# The Boltzmann collision integral: comments on the steps between the lines

**The statement.** Let $f(\mathbf r,\mathbf v,t)\,d^3r\,d^3v$ be the expected number of molecules in a phase-space cell, so that $\int f\,d^3v=n$, the number density. For a dilute gas of one species

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f+\frac{\mathbf F}{m}\cdot\nabla_v f=\int\!\!\int (f'f_1'-ff_1)\,g\,\sigma(g,\chi)\,d\Omega'\,d^3v_1 .\tag{1}$$

For hard spheres of diameter $d$ in equilibrium, the number of collisions per volume and time is

$$Z=\tfrac12 n^2\pi d^2\sqrt2\,\bar v,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .\tag{2}$$

**The symbols.** The partner has velocity $\mathbf v_1$, and $f_1=f(\mathbf r,\mathbf v_1,t)$. The relative velocity is $\mathbf g=\mathbf v_1-\mathbf v=g\,\mathbf e$, with $\mathbf e$ a unit vector. Primes mark the velocities at the other end of the collision, and $\chi$ is the angle between $\mathbf e$ and $\mathbf e'$. The element $d\Omega'$ belongs to $\mathbf e'$, and $d\Omega$ to $\mathbf e$. With impact parameter $b$ and azimuth $\varepsilon$, the cross-section is defined by $\sigma\,d\Omega'=b\,db\,d\varepsilon$, summed over all $b$ that give the same $\chi$. Molecules are classical and structureless, their pair force is central and conservative, and $\mathbf F$ does not depend on velocity.

## First derivation: counting collisions

**A1. On the left-hand side.** Without collisions, the molecules of a cell at $(\mathbf r,\mathbf v)$ are found after $dt$ at $(\mathbf r+\mathbf v\,dt,\ \mathbf v+\mathbf F\,dt/m)$. The cell keeps its volume to first order in $dt$, because $\nabla\cdot\mathbf v=0$ and $\nabla_v\cdot\mathbf F=0$. The left side of (1), times $d^3r\,d^3v\,dt$, is therefore the number gained by collisions minus the number lost.

**A2. On "$f_2=ff_1$ before impact".** Seen from a molecule of velocity $\mathbf v$, partners of velocity $\mathbf v_1$ approach with velocity $\mathbf g$. Those that start a collision within $dt$, with impact parameter in $db$ and azimuth in $d\varepsilon$, fill a volume $g\,dt\,b\,db\,d\varepsilon$. The Stosszahlansatz sets the density of such pairs, which are about to collide, to $f_2=ff_1$, with both factors taken at the same $\mathbf r$. The loss is

$$d^3r\,d^3v\,dt\int\!\!\int ff_1\,g\,\sigma(g,\chi)\,d\Omega'\,d^3v_1 .$$

**A3. On "the inverse collision has the same cross-section".** Momentum conservation fixes $\mathbf G=(\mathbf v+\mathbf v_1)/2$, and energy conservation then gives $g'=g$. Reversing time turns the collision $\mathbf e\to\mathbf e'$ into $-\mathbf e'\to-\mathbf e$. Inverting space turns this into $\mathbf e'\to\mathbf e$. A central conservative force allows both operations, so $\mathbf e'\to\mathbf e$ has the cross-section $\sigma(g,\chi)$ of the direct collision.

**A4. On "$d^3v'\,d^3v_1'=d^3v\,d^3v_1$".** What the count needs is an identity that includes the solid angles. The change from $(\mathbf v,\mathbf v_1)$ to $(\mathbf G,\mathbf g)$ has unit Jacobian, hence

$$d^3v\,d^3v_1\,d\Omega'=d^3G\,g^2dg\,d\Omega\,d\Omega'=d^3v'\,d^3v_1'\,d\Omega .\tag{3}$$

The middle expression is unchanged when $\mathbf e$ and $\mathbf e'$ are exchanged, which proves the second equality.

The shorter form without solid angles holds at fixed apse direction $\mathbf k$, the unit vector along $\mathbf g'-\mathbf g$. There

$$\mathbf v'=\mathbf v+(\mathbf g\cdot\mathbf k)\mathbf k,\qquad \mathbf v_1'=\mathbf v_1-(\mathbf g\cdot\mathbf k)\mathbf k ,$$

a linear map with determinant $-1$. At fixed $\mathbf e'$ the shorter form fails: the map $\mathbf g\mapsto g\,\mathbf e'$ sends all of velocity space onto a line, and its determinant is zero.

**A5. On the gain.** Take a molecule of velocity $\mathbf v'$ whose partner has $\mathbf v_1'$, and let the collision turn the relative direction from $\mathbf e'$ into $d\Omega$ about $\mathbf e$. The molecule then has velocity $\mathbf v$. By the counting of A2 and the symmetry of A3, the number of these events is

$$f'f_1'\,g\,\sigma(g,\chi)\,d\Omega\,d^3v'\,d^3v_1'\,d^3r\,dt=f'f_1'\,g\,\sigma(g,\chi)\,d\Omega'\,d^3v\,d^3v_1\,d^3r\,dt ,$$

where (3) gives the right side. Integrating over $\mathbf v_1$ and $\mathbf e'$, subtracting the loss and dividing by $d^3r\,d^3v\,dt$ gives (1).

**A6. On the hard-sphere cross-section.** At contact the line of centres makes an angle $\theta$ with the direction of approach, where $\sin\theta=b/d$. Specular reflection gives $\chi=\pi-2\theta$, so $b=d\cos(\chi/2)$ and

$$\sigma=\frac{b}{\sin\chi}\left|\frac{db}{d\chi}\right|=\frac{d^2}{4},\qquad \int\sigma\,d\Omega'=\pi d^2 .$$

**A7. On the factor $\tfrac12$.** In equilibrium $f$ is Maxwellian, and energy conservation gives $f'f_1'=ff_1$. The right side of (1) vanishes, but the loss term alone does not, and it carries the collision rate. Integrated over $\mathbf v$, it counts each collision twice, once for each partner. Hence

$$Z=\tfrac12\int\!\!\int ff_1\,g\,\pi d^2\,d^3v\,d^3v_1=\tfrac12n^2\pi d^2\langle g\rangle .$$

**A8. On the factor $\sqrt2$.** Since $v^2+v_1^2=2G^2+g^2/2$, the product $ff_1$ separates. Integration over $\mathbf G$ leaves the normalised density of $\mathbf g$,

$$\left(\frac{m}{4\pi k_BT}\right)^{3/2}e^{-mg^2/4k_BT}.$$

This is a Maxwellian for the reduced mass $m/2$, so

$$\langle g\rangle=\int_0^\infty 4\pi g^3\left(\frac{m}{4\pi k_BT}\right)^{3/2}e^{-mg^2/4k_BT}\,dg=4\sqrt{\frac{k_BT}{\pi m}}=\sqrt2\,\bar v ,$$

and (2) follows.

The plot below shows the normalised densities of the molecular speed $v$ and of the relative speed $g$ in a Maxwellian gas, with speeds in units of $\sqrt{k_BT/m}$, so that the curves hold for any temperature and mass. The density of $g$ is that of $v$ stretched by $\sqrt2$ along the speed axis and lowered by the same factor. The marked mean moves with it, from 1.60 for $\bar v$ to 2.26 for $\langle g\rangle$.

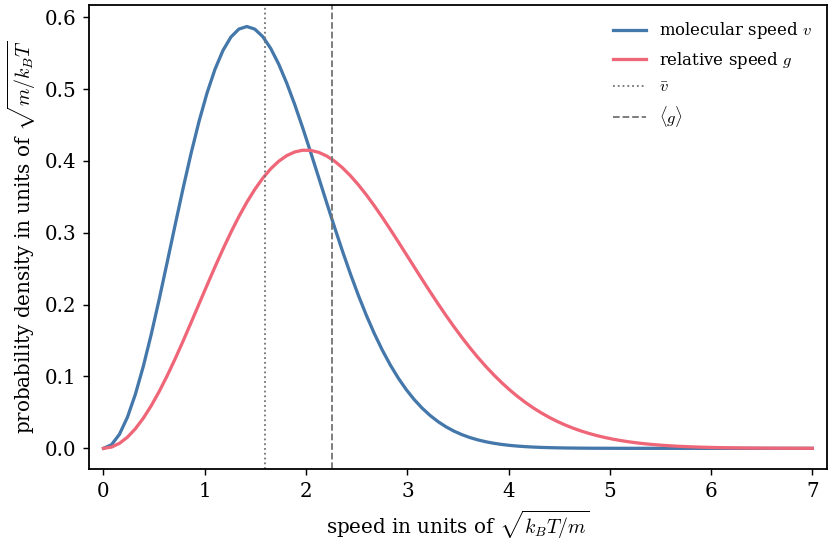

## Second derivation: the Liouville equation and a surface integral

**B1. On where the pair density comes from.** Let $N$ identical molecules interact through a pair potential $U(s)$ that falls strictly from infinity at $s=0$ to zero at $s=a$ and vanishes beyond. Their symmetric phase-space density $P$ obeys the Liouville equation

$$\frac{\partial P}{\partial t}+\sum_i\left(\mathbf v_i\cdot\nabla_i+\frac{\mathbf F_i}{m}\cdot\nabla_{v_i}\right)P=\sum_{i<j}\frac1m\nabla_iU_{ij}\cdot(\nabla_{v_i}-\nabla_{v_j})P .$$

Define $f=N\int P$, integrated over all molecules but one, and $f_2=N(N-1)\int P$, integrated over all but two. Let $P$ vanish at large velocities and let the walls reflect specularly. Terms that act on the integrated molecules alone then drop out. The remaining $N-1$ pair terms are equal by symmetry, and

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f+\frac{\mathbf F}{m}\cdot\nabla_vf=C,\qquad C=\int\!\!\int\frac1m\nabla_rU\cdot(\nabla_v-\nabla_{v_1})f_2\,d^3r_1\,d^3v_1 .\tag{4}$$

**B2. On closing the equation inside the collision sphere.** Put $\mathbf s=\mathbf r_1-\mathbf r$. For $s<a$, three premises are made: no third molecule takes part, $f_2$ at fixed $\mathbf s$ is steady and uniform on the scale of a collision, and $\mathbf F$ is dropped during it. At fixed $\mathbf s$ the streaming operator $\mathbf v\cdot\nabla_r+\mathbf v_1\cdot\nabla_{r_1}$ becomes $\mathbf v\cdot\nabla_r+\mathbf g\cdot\nabla_s$. The two-molecule equation reduces to

$$\mathbf g\cdot\nabla_sf_2=\frac1m\nabla_rU\cdot(\nabla_v-\nabla_{v_1})f_2 .\tag{5}$$

**B3. On how the potential disappears.** The right side of (5) is the integrand of (4). Because $\mathbf g$ does not depend on $\mathbf s$ in this integral, the divergence theorem gives

$$C=\int d^3v_1\int_{s<a}\mathbf g\cdot\nabla_sf_2\,d^3s=\int d^3v_1\oint_{s=a}(\mathbf g\cdot\mathbf n)\,f_2\,dS ,$$

with $\mathbf n$ the outward normal.

**B4. On the two hemispheres.** Each hemisphere projects onto a disc perpendicular to $\mathbf g$, with $|\mathbf g\cdot\mathbf n|\,dS=g\,b\,db\,d\varepsilon$.

- Where $\mathbf g\cdot\mathbf n<0$, the pair is about to collide, and the Stosszahlansatz sets $f_2=ff_1$.
- Where $\mathbf g\cdot\mathbf n>0$, the pair is leaving. Equation (5) says that $f_2$ is constant along the two-body orbit, so it equals its value at entry, $f'f_1'$.

Each leaving pair did enter, since repulsion gives

$$\frac{d^2s^2}{dt^2}=2|\dot{\mathbf s}|^2-\frac4m\,sU'(s)>0 ,$$

and $s$ therefore grows back to $a$ when the orbit is followed into the past.

Energy and angular momentum conservation give the entry the same $g$ and the same $b$. The entry direction $\mathbf e'$ makes the angle $\chi(b)$ with $\mathbf e$, so $b\,db\,d\varepsilon=\sigma\,d\Omega'$. Thus

$$C=\int\!\!\int(f'f_1'-ff_1)\,g\,\sigma(g,\chi)\,d\Omega'\,d^3v_1 ,$$

which is (1). Neither the inverse cross-section of A3 nor the measure identity (3) was used.

**B5. On the words "before impact".** If $f_2$ were factorised on both hemispheres, their contributions would cancel and $C$ would be zero. If it were factorised on the leaving hemisphere alone, following the orbits forward would give the right side of (1) with the opposite sign. The choice of hemisphere sets the direction of time in (1).

**B6. On the rate as a flux.** For hard spheres the surface is $s=d$. In a Maxwellian gas, the component $u$ of $\mathbf g$ along a given normal is the difference of two independent Gaussian variables of variance $k_BT/m$, so its variance is $2k_BT/m$. The mean inward part is

$$\int_0^\infty u\,\frac{e^{-mu^2/4k_BT}}{\sqrt{4\pi k_BT/m}}\,du=\sqrt{\frac{k_BT}{\pi m}} .$$

There are $n^2$ ordered pairs per unit volume of $\mathbf r$ and of $\mathbf s$, the area is $4\pi d^2$, and each collision belongs to two ordered pairs:

$$Z=\tfrac12n^2\,4\pi d^2\sqrt{\frac{k_BT}{\pi m}}=\tfrac12n^2\pi d^2\sqrt2\,\bar v .$$

This is (2), obtained without the distribution of the relative speed.

## Numbers for nitrogen in a process chamber

Take N₂ of mass 28.014 amu at 1 Pa and 300 K, modelled as hard spheres of assumed diameter 0.37 nm. The ideal-gas law gives $n=p/k_BT$. Each collision involves two molecules, so one molecule collides at the rate $\nu=2Z/n$, and its mean free path is $\lambda=\bar v/\nu$.

| Quantity of the model | Value |
|---|---|
| $n$ | 2.41 × 10²⁰ m⁻³ |
| $\bar v$ | 476 m/s |
| $\langle g\rangle=\sqrt2\,\bar v$ | 673 m/s |
| $\pi d^2$ | 0.430 nm² |
| $Z$ | 8.44 × 10²⁴ m⁻³ s⁻¹ |
| $\nu$ | 6.99 × 10⁴ s⁻¹ |
| $\lambda$ | 6.81 mm |

The time $d/\langle g\rangle$, taken as the duration of an encounter, is a fraction $\nu d/\langle g\rangle=\pi nd^3$ of the mean time between collisions. Here that fraction is 3.84 × 10⁻⁸.

## What each route assumes

**Both routes.** Collisions are binary, classical and elastic. The function $f$ varies little over the range of the force and over the duration of a collision, and $\mathbf F$ does not alter a collision. Pairs about to collide are uncorrelated.

**Counting.** The interval $dt$ is long compared with a collision and short compared with the time in which $f$ changes. The cross-section is taken as given, and the pair force must allow time reversal and space inversion, which A3 uses.

**Liouville.** The pair potential is repulsive and of finite range, and $P$ is symmetric. Third molecules are dropped from the pair equation, and $f_2$ is steady inside the collision sphere. The factorisation is imposed on the entry hemisphere.

**The rate (2).** Both routes add hard spheres and a Maxwellian $f$. Counting then averages the relative speed, while the surface route averages one component of the relative velocity.